# Logarithmic creep of conversion after vitrification

An epoxy underfill is held at 120 °C, and its glass transition temperature at full conversion is 150 °C. The network therefore turns glassy before the reaction is complete. This page derives how the conversion then creeps upward, and shows the same law in a ladder of three steps.

## Conventions

- $a$ is the fraction of epoxy groups that have reacted, so $a\le 1$.
- Vitrification is the moment when the rising $T_g$ equals the hold temperature. The conversion there is $a_v$, and $t=0$ is set at that moment.
- $R$ is the reaction rate $da/dt$ at $t=0$, in 1/s. It is not the gas constant.
- $d$ is the rise in conversion that lowers the rate by a factor $e$.
- The hold is isothermal, and the model takes $R$ and $d$ as constants.

## General statement

The premise is that beyond $a_v$ the rate is limited by diffusion and falls exponentially with conversion:

$$\frac{da}{dt}=R\,e^{-(a-a_v)/d},\qquad a(0)=a_v .$$

Separate the variables and integrate from vitrification to time $t$:

$$\int_{a_v}^{a}e^{(a'-a_v)/d}\,da'=d\left[e^{(a-a_v)/d}-1\right]=Rt .$$

Solving for $a$ gives

$$\boxed{a(t)=a_v+d\,\ln\!\left(1+\frac{Rt}{d}\right)}$$

Since $a$ cannot exceed 1, the premise can hold at most until

$$t_{\text{full}}=\frac{d}{R}\left[e^{(1-a_v)/d}-1\right].$$

## The smallest model: a ladder of three steps

Let the conversion take four values, $a_n=a_v+n\delta$ with $n=0,1,2,3$. The system starts on level 0 and climbs one level at a time. It waits a fixed time $\tau_n$ before the jump from level $n-1$ to level $n$. Each step stiffens the network, and the model expresses this by one rule: every wait is $q$ times the previous one, with $q>1$,

$$\tau_n=\tau_1q^{\,n-1}.$$

The jump to level $n$ happens at the sum of the waits:

$$t_n=\tau_1\left(1+q+\dots+q^{\,n-1}\right)=\tau_1\frac{q^n-1}{q-1}.$$

Now eliminate $n$. From the last equation $q^n=1+(q-1)t_n/\tau_1$, hence

$$a_n=a_v+\frac{\delta}{\ln q}\,\ln\!\left(1+\frac{(q-1)\,t_n}{\tau_1}\right).$$

This is the boxed law at every jump, with

$$d=\frac{\delta}{\ln q},\qquad R=\frac{(q-1)\,d}{\tau_1}.$$

**Why three steps?** With $a_v$ and $\delta$ known, the law has two free constants. Two jump times fix them: $e^{\delta/d}=t_2/t_1-1$, which has a solution with positive $d$ whenever $t_2>2t_1$. Two jumps therefore cannot test the law. The third can, and it falls on the curve because the ratio of successive waits stays the same.

**What happens between jumps?** The ladder stays on level $n-1$ while the smooth curve rises from $a_{n-1}$ to $a_n$. The two differ by less than $\delta$ before the jump and agree at the jump. If $\delta$ is made smaller at fixed $d$ and $R$, and steps are added to cover the same range of conversion, the staircase therefore converges to the curve.

**What if the waits do not grow?** In the limit $q\to1$ the formula becomes $a=a_v+\delta t/\tau_1$. Growth is then linear in time, so the logarithm comes from the growing waits.

## Numbers for the underfill

The hold temperature and the final $T_g$ are given. The other parameters are assumed, so the results belong to the model:

- Near the end of cure, $T_g$ is linear in conversion with an assumed slope $b=$ 300 K per unit conversion: $T_g=T_{g,\infty}-b(1-a)$.
- One ladder step raises $T_g$ by an assumed 9 K.
- Each wait is longer than the one before by an assumed factor $q=$ 10.
- The first wait is an assumed $\tau_1=$ 600 s.

Setting $T_g$ equal to the hold temperature $T$ gives

$$a_v=1-\frac{T_{g,\infty}-T}{b},$$

which is 0.900. The step is $\delta=$ 0.0300, the rise in $T_g$ per step divided by $b$. The two constants of the law follow as $d=$ 0.01303 and $R=$ 1.95 × 10⁻⁴ 1/s.

| Level $n$ | Jump time $t_n$ (s) | Ladder $a_n$ | Boxed law at $t_n$ | $T_g$ (°C) |
|---|---|---|---|---|
| 0 | 0 | 0.900 | 0.900 | 120 |
| 1 | 600 | 0.930 | 0.930 | 129 |
| 2 | 6600 | 0.960 | 0.960 | 138 |
| 3 | 66600 | 0.990 | 0.990 | 147 |

The boxed law would reach full conversion at $t_{\text{full}}=$ 1.44 × 10⁵ s, or 39.9 h. All three jumps come earlier.

Eliminating $n$ from the jump times gave the boxed law, which is plotted here against time on a logarithmic axis, with $a_v=$ 0.900, $\delta=$ 0.0300, $q=$ 10 and $\tau_1=$ 600 s held fixed. The points mark the conversion $a_n$ that the ladder reaches at each jump time $t_n$, and all three lie on the curve. The curve starts flat and becomes nearly straight at late times, where equal gains in conversion take equal factors in time.

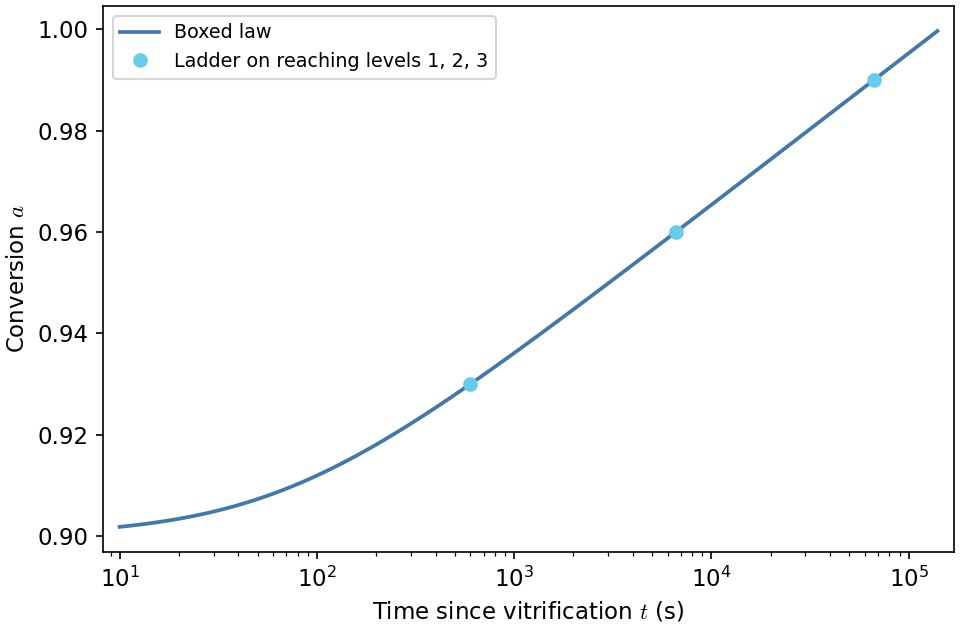

Do not take $\delta/\tau_1$ for $R$. That quotient is the mean rate over the first step, while $R$ is the rate at its start. Their ratio is $R\tau_1/\delta=(q-1)/\ln q$, here 3.91.

## What a decade of time adds

Write $x=Rt/d$. Extending the hold from $t$ to $10t$ adds

$$\Delta a=d\,\ln\frac{1+10x}{1+x}=d\ln 10-d\,\ln\!\left(1+\frac{9}{1+10x}\right).$$

The last term is positive at every finite time and shrinks as $x$ grows. A decade therefore adds less than $d\ln10=$ 2.303 $d$, and approaches this value for $Rt\gg d$. In the model the limiting value is 0.03000.

| Decade | $\Delta a$ |
|---|---|
| $t_1$ to $10t_1$ | 0.02877 |
| $t_2$ to $10t_2$ | 0.02988 |
| $t_{\text{full}}/10$ to $t_{\text{full}}$ | 0.02995 |

A shifted clock removes the correction. With $s=t+d/R$ the law reads $a=a_v+d\ln(Rs/d)$, and each decade of $s$ adds exactly $d\ln10$. The ladder shows this directly: at its jumps $s_n=(d/R)\,q^n$, so with $q=$ 10 each step is one decade of $s$. The shift $d/R$ is 66.7 s here.

## Consequence for the hold time

Inverting the law gives the time needed to reach a chosen conversion:

$$t=\frac{d}{R}\left[e^{(a-a_v)/d}-1\right].$$

In the model, the step from level 2 to level 3 takes 60000 s, against 600 s for the first step, for the same gain in conversion. Doubling the hold from $t_3$ to $2t_3$ adds

$$d\,\ln\frac{1+2x_3}{1+x_3},\qquad x_3=\frac{Rt_3}{d},$$

which is 0.00902 in conversion. With the linear relation for $T_g$, this raises $T_g$ by 2.71 K.